Dear colleague,

A single lock-in scan of a shallow hole trap in $p$-type germanium fixes three parameters: the activation energy, the prefactor of the emission rate and the trap density. I shall derive the inversion, apply it to a set of readings, and follow the errors of the readings through to the parameters.

\section*{The readings}

The readings are made for this exercise and rounded as data are. A Schottky diode of area $a=1.00$~mm$^2$ is held in reverse bias, with a total potential drop $V=5.0$~V across its depletion layer and a steady capacitance $C_\infty=21.5$~pF. Filling pulses repeat at $\nu=1$~kHz, and the lock-in output $S$ is recorded against the temperature $T$. It shows one peak:

\begin{center}
\begin{tabular}{ll}
\hline
Peak height $S_m$ & $12.4$ fF\\
Lower half-height temperature $T_1$ & $60.3$ K\\
Peak temperature $T_m$ & $65.5$ K\\
Upper half-height temperature $T_2$ & $70.8$ K\\
\hline
\end{tabular}
\end{center}

Each temperature carries an independent standard uncertainty $u_T=0.1$~K. We seek the energy $E$ of the level above the valence-band edge, its hole capture cross-section $\sigma$ and its density $N_T$.

\section*{The model}

I use the depletion approximation, with uniform, fully ionised acceptors and one uniformly distributed trap level. Each pulse is treated as instantaneous and fills every trap in the depletion layer. Afterwards each trap emits its hole at the rate $e_p$, without recapture and without exchange with the conduction band. The temperature is constant during a period.

Let $q$ be the elementary charge and $-qN$ the space-charge density with the traps empty. Trapped holes compensate part of this charge, so at a time $t$ after the pulse
\begin{equation}
C(t)=a\sqrt{\frac{q\varepsilon\varepsilon_0\,[N-N_T\exp(-e_pt)]}{2V}} .
\label{eq:cap}
\end{equation}
For the dielectric constant I take the compiled value $\varepsilon=16.2$ (Ioffe Institute, room temperature) and assume that it holds during the scan. I also take $V$ and $N$ to be independent of temperature. To first order in $N_T/N$,
\begin{equation}
C_\infty-C(t)=A\exp(-e_pt),\qquad A=\frac{C_\infty N_T}{2N}.
\label{eq:amp}
\end{equation}

For the emission I assume a nondegenerate parabolic valence band with the model mass $m^*=0.3\,m_e$, a degeneracy factor of one, and values of $E$ and $\sigma$ independent of temperature and field. With the thermal velocity $v=(3k_BT/m^*)^{1/2}$ and the effective density of states $N_v=2(2\pi m^*k_BT/h^2)^{3/2}$, detailed balance gives
\begin{equation}
e_p=\sigma vN_v\exp\!\left(-\frac{E}{k_BT}\right)=BT^2\exp\!\left(-\frac{E}{k_BT}\right),
\label{eq:rate}
\end{equation}
where $B=\sigma\gamma$ and $\gamma=2\sqrt3\,(2\pi)^{3/2}k_B^2m^*/h^3$.

\section*{The rate window}

The weighting period $t_0=1/\nu$ starts at the end of the pulse. The weight is $+1$ in its first half and $-1$ in its second half, and the output is the weighted average of $C_\infty-C(t)$. With $x=e_pt_0$,
\begin{equation}
S=\frac{A}{t_0}\left[\int_0^{t_0/2}\exp(-e_pt)\,dt-\int_{t_0/2}^{t_0}\exp(-e_pt)\,dt\right]=Af(x).
\end{equation}
The second integral is $\exp(-x/2)$ times the first, and the first equals $[1-\exp(-x/2)]/e_p$. Hence
\begin{equation}
f(x)=\frac{[1-\exp(-x/2)]^2}{x},\qquad
s(x)\equiv\frac{d\ln f}{d\ln x}=\frac{x}{\exp(x/2)-1}-1 .
\label{eq:window}
\end{equation}
The power series of $[\exp(x/2)-1]/x$ has positive coefficients, so $s$ falls monotonically from $1$ to $-1$ as $x$ increases. Thus $f$ has a single maximum, at $s=0$:
\begin{equation}
\exp(x_m/2)=1+x_m,\qquad x_m=2.51,\qquad f_m=\frac{x_m}{(1+x_m)^2}=0.204.
\label{eq:peak}
\end{equation}
Your scan therefore peaks when $e_p=x_m/t_0=2510$~s$^{-1}$.

Since $f$ vanishes for $x\to0$ and $x\to\infty$, the equation $f(x)=f_m/2$ has one root on each side of the maximum. These roots are $x_1=0.527$ and $x_2=9.67$, with slopes $s_1=0.748$ and $s_2=-0.922$. They are properties of the weighting and contain no trap parameter.

\section*{The inversion}

For positive $E$ the rate increases with temperature, so $x_1$ belongs to $T_1$ and $x_2$ to $T_2$. Equation~\eqref{eq:rate} then gives two conditions,
\begin{equation}
\ln\frac{x_i}{t_0BT_i^2}=-\frac{E}{k_BT_i},\qquad i=1,2,
\label{eq:pair}
\end{equation}
whose solution is
\begin{equation}
E=\frac{k_BT_1T_2}{T_2-T_1}\left(\ln\frac{x_2}{x_1}-2\ln\frac{T_2}{T_1}\right),\qquad
B=\frac{x_1}{t_0T_1^2}\exp\frac{E}{k_BT_1}.
\label{eq:inv}
\end{equation}
The readings yield $E=90.7$~meV and $B=5.5 \times 10^{6}$~s$^{-1}$K$^{-2}$. Neither depends on the assumed mass. The cross-section $\sigma=B/\gamma=5.6 \times 10^{-15}$~cm$^2$ is a value of the model and scales as $1/m^*$.

The peak height gives $A=S_m/f_m=60.9$~fF. From Eqs.~\eqref{eq:cap} and \eqref{eq:amp},
\begin{equation}
N=\frac{2VC_\infty^2}{q\varepsilon\varepsilon_0a^2},\qquad
N_T=\frac{4VC_\infty S_m}{q\varepsilon\varepsilon_0a^2f_m},
\label{eq:dens}
\end{equation}
so that the model has $N=2.0 \times 10^{14}$~cm$^{-3}$ and $N_T=1.1 \times 10^{12}$~cm$^{-3}$.

Two checks follow. The peak temperature did not enter Eq.~\eqref{eq:inv}, and solving $e_pt_0=x_m$ with the inferred parameters predicts $65.54$~K, within $u_T$ of your reading. Next, $N_T/N=0.0057$, and averaging the unexpanded capacitance of Eq.~\eqref{eq:cap} with the square-wave weight at $x_m$ gives $12.41$~fF. This agrees with $S_m$ within its rounding.

\section*{How the errors carry through}

I work to first order in the errors, with $\delta$ meaning the read or inferred value minus the true one. Define
\begin{equation}
n_i=\left.\frac{d\ln e_p}{d\ln T}\right|_{T_i}=2+\frac{E}{k_BT_i},\qquad r_i=n_i\frac{\delta T_i}{T_i};
\end{equation}
here $n_1=19.5$ and $n_2=16.9$. Varying Eq.~\eqref{eq:pair} at fixed $x_i$ and $t_0$ gives $\delta E/(k_BT_i)-\delta\ln B=r_i$. At fixed mass $\delta\ln\sigma=\delta\ln B$, and the two equations have the solution
\begin{equation}
\delta E=\frac{k_BT_1T_2}{T_2-T_1}\,(r_1-r_2),\qquad
\delta\ln\sigma=\frac{T_1r_1-T_2r_2}{T_2-T_1}.
\label{eq:err}
\end{equation}
I apply this to three kinds of error.

\emph{Independent temperature errors.} The variances add, so the standard uncertainties are
\begin{equation}
u_E=\frac{k_BT_1T_2\,u_T}{T_2-T_1}\sqrt{\frac{n_1^2}{T_1^2}+\frac{n_2^2}{T_2^2}},\qquad
u_{\ln\sigma}=\frac{u_T\sqrt{n_1^2+n_2^2}}{T_2-T_1}.
\end{equation}
We obtain $u_E=1.4$~meV and $u_{\ln\sigma}=0.25$, which is a factor of $1.28$ in $\sigma$. Averaging the product of the two expressions in Eq.~\eqref{eq:err} gives the correlation coefficient
\begin{equation}
\rho=\frac{n_1^2/T_1+n_2^2/T_2}{\sqrt{(n_1^2/T_1^2+n_2^2/T_2^2)(n_1^2+n_2^2)}}=0.997.
\end{equation}
The admissible pairs $(E,\ln\sigma)$ thus fill a narrow ellipse along which both increase together.

\emph{A common thermometer offset.} Setting $\delta T_1=\delta T_2=\theta$ reduces Eq.~\eqref{eq:err} to
\begin{equation}
\delta E=\left(2k_B+\frac{E}{T_1}+\frac{E}{T_2}\right)\theta,\qquad
\delta\ln\sigma=\frac{E\,\theta}{k_BT_1T_2}.
\end{equation}
A thermometer reading $0.5$~K too high raises $E$ by $1.5$~meV and $\ln\sigma$ by $0.12$.

\emph{A baseline error.} Suppose that the record is $S+b$ with constant $b$. You then locate the half-height points where $S+b=(S_m+b)/2$, that is, at a true signal $(S_m-b)/2$. At both points $\ln S$ changes by $-b/S_m$. By Eq.~\eqref{eq:window}, $\ln x$ moves by $-b/(S_ms_i)$, and this shift equals $r_i$. Therefore
\begin{equation}
\delta E=-\frac{b}{S_m}\frac{k_BT_1T_2}{T_2-T_1}\left(\frac1{s_1}-\frac1{s_2}\right),\qquad
\delta\ln\sigma=-\frac{b}{S_m}\frac{T_1/s_1-T_2/s_2}{T_2-T_1}.
\end{equation}
Because $s_1>0>s_2$, a positive baseline widens the apparent peak and lowers both parameters. For $b=0.2$~fF the shifts are $\delta E=-1.4$~meV and $\delta\ln\sigma=-0.24$.

The density does not involve the temperature readings. Equation~\eqref{eq:dens} gives
\begin{equation}
\frac{\delta N_T}{N_T}=\frac{\delta S_m}{S_m}+\frac{\delta C_\infty}{C_\infty}+\frac{\delta V}{V}-2\frac{\delta a}{a}-\frac{\delta\varepsilon}{\varepsilon},
\end{equation}
so the same baseline raises $N_T$ by $1.6$\,\%.

A constant baseline does not move the maximum, so a second scan can remove $b$ from the determination of $E$. At $\nu'=50$~Hz the inferred parameters put the peak at $56.1$~K. By Eq.~\eqref{eq:peak} the emission rates at the two peaks stand in the ratio $\nu/\nu'$. Insert the lower and upper peak temperatures for $T_1$ and $T_2$ in the first of Eqs.~\eqref{eq:inv}, replace $x_2/x_1$ by $\nu/\nu'$, and you have an activation energy independent of the baseline.

Compared with your scan at $\nu=1$~kHz, the scan predicted at $\nu'=50$~Hz has a peak of the same height that is narrower and lies $9.4$~K lower in temperature. The figure shows $S=Af(e_pt_0)$ against $T$ for both frequencies, with the inferred $E$, $B$ and $A$ held fixed and no baseline. The points are your readings: the peak height and the two half-height temperatures fix the curve at $\nu$, so only the position of its maximum tests the model.

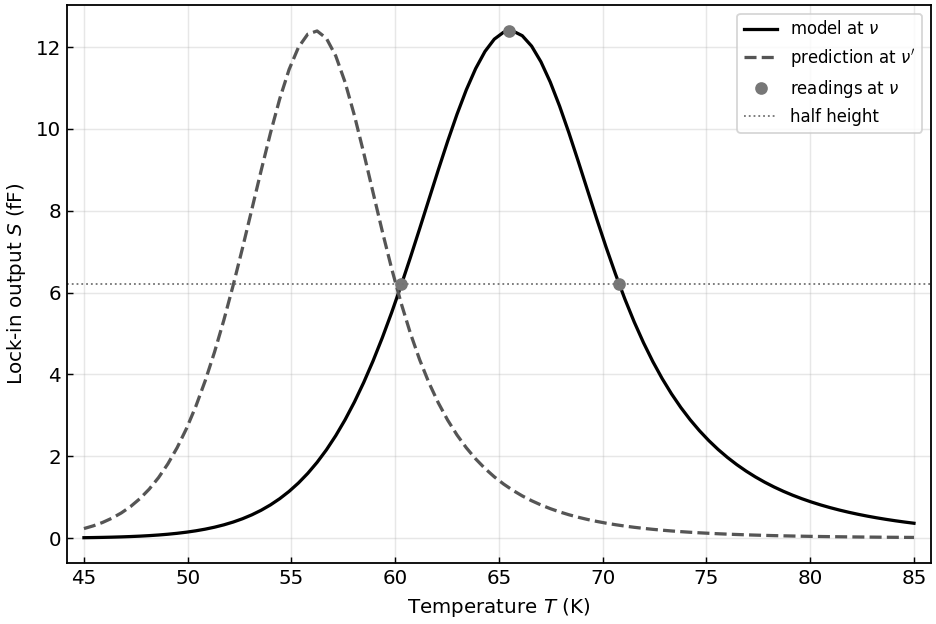

With best regards,

Your colleague in theory